\section*{Office hours: what moves the pyroelectric coefficient of cold ZnO?}

\textbf{Student:} Here is the exercise. A short-circuited ZnO plate, polar axis normal to its faces, is clamped at fixed strain at 10 K. I am to predict how $p=dP/dT$ responds when I cool it, soften its lattice, release the clamps or warm it. My starting point is $p\propto T$.

\textbf{Lecturer:} Where does the single power of $T$ come from?

\textbf{Student:} From the phonons. Let $P$ and the macroscopic field $E$ point along the polar axis. A harmonic mode has free energy $k_BT\ln[2\sinh(\hbar\omega/2k_BT)]$, and $P=-V^{-1}\partial F/\partial E$ at fixed strain and temperature. Measured from $T=0$, the polarisation is
\begin{equation}
\Delta P=\frac1V\sum_{\mathbf k,j}A_{\mathbf kj}\frac{\hbar n_{\mathbf kj}}{\omega_{\mathbf kj}},\qquad
A_{\mathbf kj}=-\frac12\left.\frac{\partial\omega_{\mathbf kj}^2}{\partial E}\right|_{E=0},
\end{equation}
with $n=1/(e^{\hbar\omega/k_BT}-1)$. Now I follow Born and take $A$ constant for acoustic modes. With $\omega=vk$, the sum becomes an integral over $k\,n\,dk$. Hence $\Delta P\propto T^2$ and $p\propto T$.

\textbf{Lecturer:} Test your constant $A$ at $k\to0$. It says that a field shifts $\omega^2$ by $-2AE$ even for a uniform translation.

\textbf{Student:} Why shouldn't it? The field pulls on the ions.

\textbf{Lecturer:} It exerts no net force on a neutral crystal, and shifting the whole crystal still costs no energy. The acoustic branches therefore still start as $\omega_j=v_j(E)k$. This is Szigeti's objection, and it forces
\begin{equation}
A_{\mathbf kj}=b_jk^2,\qquad b_j=-\frac12\left.\frac{\partial v_j^2}{\partial E}\right|_{E=0}.
\end{equation}
Take a model with three isotropic, linear branches, a common $b$, and temperatures low enough to extend the $k$ integral to infinity. Each branch contributes
\begin{equation}
\Delta P_j=\frac{b\hbar}{2\pi^2v_j}\int_0^\infty\frac{k^3\,dk}{e^{\hbar v_jk/k_BT}-1}
=\frac{\pi^2b\,(k_BT)^4}{30\,\hbar^3v_j^5},
\end{equation}
so the primary, fixed-strain coefficient is
\begin{equation}
p=\frac{2\pi^2b\,k_B^4T^3}{15\,\hbar^3}\sum_{j=1}^{3}\frac1{v_j^5}.
\end{equation}
The sign of $b$ sets the sign of $p$. Until the last change, the model contains acoustic modes alone.

\textbf{Student:} I want a reference value before I change anything.

\textbf{Lecturer:} The compiled lattice constants are $a=$ 3.25 \AA{} and $c=$ 5.207 \AA{} (arXiv:1206.3780). With two formula units per cell and atomic masses of 65.38 amu for Zn and 15.999 amu for O, the density is 5670 kg/m$^3$. The compiled moduli are $C_{44}=$ 44.8 GPa and $C_{33}=$ 209.5 GPa (Oses 2018). Let the model use the speeds along the polar axis for every direction: $v_t=\sqrt{C_{44}/\rho}=$ 2810 m/s for two branches and $v_l=\sqrt{C_{33}/\rho}=$ 6080 m/s for the third. With an assumed $b=$ 2 × 10⁻⁵ C\,m/kg, the model gives $p=$ 9.41 × 10⁻⁹ C\,m$^{-2}$K$^{-1}$ at 10 K.

\subsection*{Change 1: cool from 10 K to 5 K}

\textbf{Student:} Fewer phonons, so $|p|$ falls. Half the temperature, half the coefficient?

\textbf{Lecturer:} That is the constant-$A$ answer. Cooling also moves the occupied modes to smaller $k$, where $A$ is smaller. The factor $k^2$ supplies two more powers of $T$.

\textbf{Student:} Then $|p|$ falls to $(1/2)^3=1/8$. The formula gives 1.18 × 10⁻⁹ C\,m$^{-2}$K$^{-1}$, which is 0.125 of the reference value.

\subsection*{Change 2: soften every modulus}

\textbf{Lecturer:} Return to 10 K. Multiply all moduli by 0.9, keeping density and $b$ fixed.

\textbf{Student:} Frequencies drop, more phonons are excited, and $|p|$ rises. The acoustic heat capacity goes as $v^{-3}$, so I predict the same for $p$.

\textbf{Lecturer:} Write the contribution of one mode as $(A/\omega^2)\,\hbar\omega n$. The second factor is its thermal energy. What is the first?

\textbf{Student:} It is $b/v^2$. So branch by branch $p_j=(b/v_j^2)c_j$, where $c_j$ is the heat capacity per volume. That makes $v^{-5}$, and since $v^2$ is proportional to the modulus,
\begin{equation}
\frac{p'}{p}=s^{-5/2},
\end{equation}
where $s$ is the common factor on the moduli. To first order the rise is $\frac52(1-s)$, or 25.0 percent.

\textbf{Lecturer:} And the full power gives 30.1 percent.

\textbf{Student:} But you chose to hold $b$ fixed. What if the field changes each speed by the same fraction as before?

\textbf{Lecturer:} Then $b/v^2$ is fixed instead, and your $v^{-3}$ applies. The rise is 17.1 percent. The sign is the same in both cases; the size depends on what is held constant.

\subsection*{Change 3: soften one modulus}

\textbf{Student:} Suppose I multiply $C_{33}$ alone by 0.9. It governs compression along the polar axis, so surely it accounts for most of the rise.

\textbf{Lecturer:} In this model the branches enter with weights $v_j^{-5}$. Which branch is fast?

\textbf{Student:} The longitudinal one. Its share is
\begin{equation}
w_l=\frac{v_l^{-5}}{2v_t^{-5}+v_l^{-5}},
\end{equation}
which is 1.05 percent. I now predict a small rise, equal to $w_l(s^{-5/2}-1)$.

\textbf{Lecturer:} That is 0.315 percent. Softening $C_{44}$ alone by the same factor acts on the two slow branches and raises $|p|$ by 29.8 percent.

\subsection*{Change 4: release the clamps}

\textbf{Student:} Now the plate expands freely, and piezoelectricity adds a secondary term. Won't that spoil the cube law?

\textbf{Lecturer:} For charge collected per reference area, the added term is
\begin{equation}
p_{\rm sec}=2e_{31}\alpha_1+e_{33}\alpha_3,
\end{equation}
with proper piezoelectric stress constants $e_{ij}$ and thermal expansion coefficients $\alpha_i$. Take the $e_{ij}$, the elastic compliances and the Gr\"uneisen parameters as independent of temperature. Each $\alpha_i$ is then a fixed linear combination of the acoustic heat capacities $c_j$, and each $c_j$ goes as $T^3$.

\textbf{Student:} So release raises $|p|$ if $p_{\rm sec}$ has the sign of $b$. If the signs differ, it lowers $|p|$ as long as $|p_{\rm sec}|<2|p|$, with $p$ the clamped value. The ratio $p_{\rm sec}/p$ does not depend on temperature, so cooling from 10 K to 5 K still divides a nonzero total by 8.

\subsection*{Change 5: warm from 10 K to 20 K}

\textbf{Student:} Clamps back on. Twice the temperature, eight times the coefficient.

\textbf{Lecturer:} For the acoustic part, yes. Now add optic modes. Their sublattices move against each other, so translational invariance does not force $A$ to vanish at $k=0$. For $N$ optic modes per volume with one frequency $\omega_o$, one coefficient $A_o$ and $\Theta=\hbar\omega_o/k_B$,
\begin{equation}
p_o=\frac{NA_ok_B}{\omega_o^2}\left(\frac{\Theta}{T}\right)^2\frac{e^{\Theta/T}}{(e^{\Theta/T}-1)^2}
\;\longrightarrow\;\frac{NA_ok_B}{\omega_o^2}\left(\frac{\Theta}{T}\right)^2e^{-\Theta/T}
\quad(T\ll\Theta).
\end{equation}
Assume $\Theta=$ 150 K, and assume that at 10 K the optic term has 0.01 of the acoustic magnitude.

\textbf{Student:} With so small a share, I would drop it.

\textbf{Lecturer:} First see how the share grows. Relative to $T^3$, the optic term goes as $T^{-5}e^{-\Theta/T}$.

\textbf{Student:} Doubling $T$ costs a factor $2^5$, but the exponential gains more. The share should grow by a factor of 56.5. So the total rises by more than 8 if $A_o$ and $b$ have the same sign, and by less than 8 if they differ.

\textbf{Lecturer:} With the full Einstein expression the share at 20 K is 0.566. For equal signs, the total coefficient grows by a factor of
\begin{equation}
8\,\frac{1+r(2T)}{1+r(T)},
\end{equation}
where $r$ is the optic share and $T$ the starting temperature. This is 12.4. For opposite signs, both plus signs become minus signs, and the factor is 3.51.

Change 5, the warming from 10 K to 20 K, is plotted here as the clamped coefficient divided by its own value at $T_1=$ 10 K, with $\Theta=$ 150 K and an optic share of 0.01 at $T_1$. The three curves start out close together, then the optic term bends the total above the cube law for equal signs and below it for opposite signs. In the opposite case the curve has levelled off by 20 K.

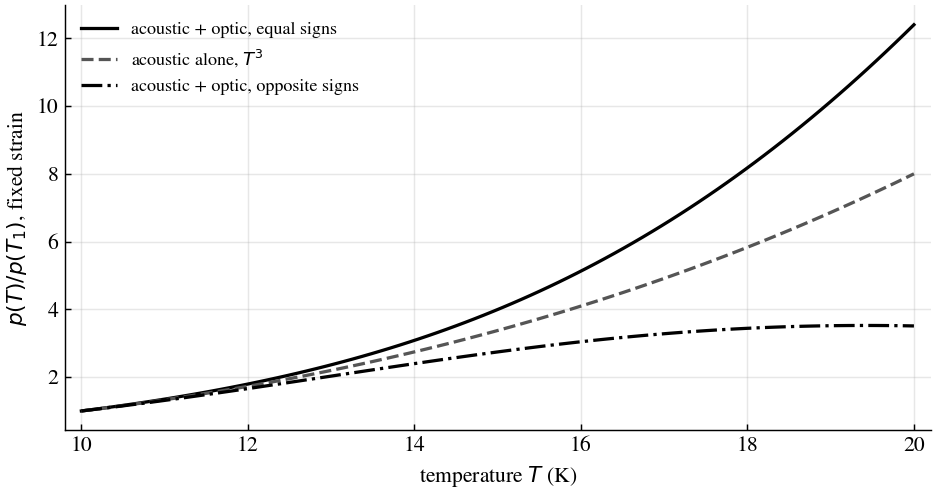

\textbf{Student:} So in the opposite case $p$ keeps its sign and still grows, but by less than the cube law predicts.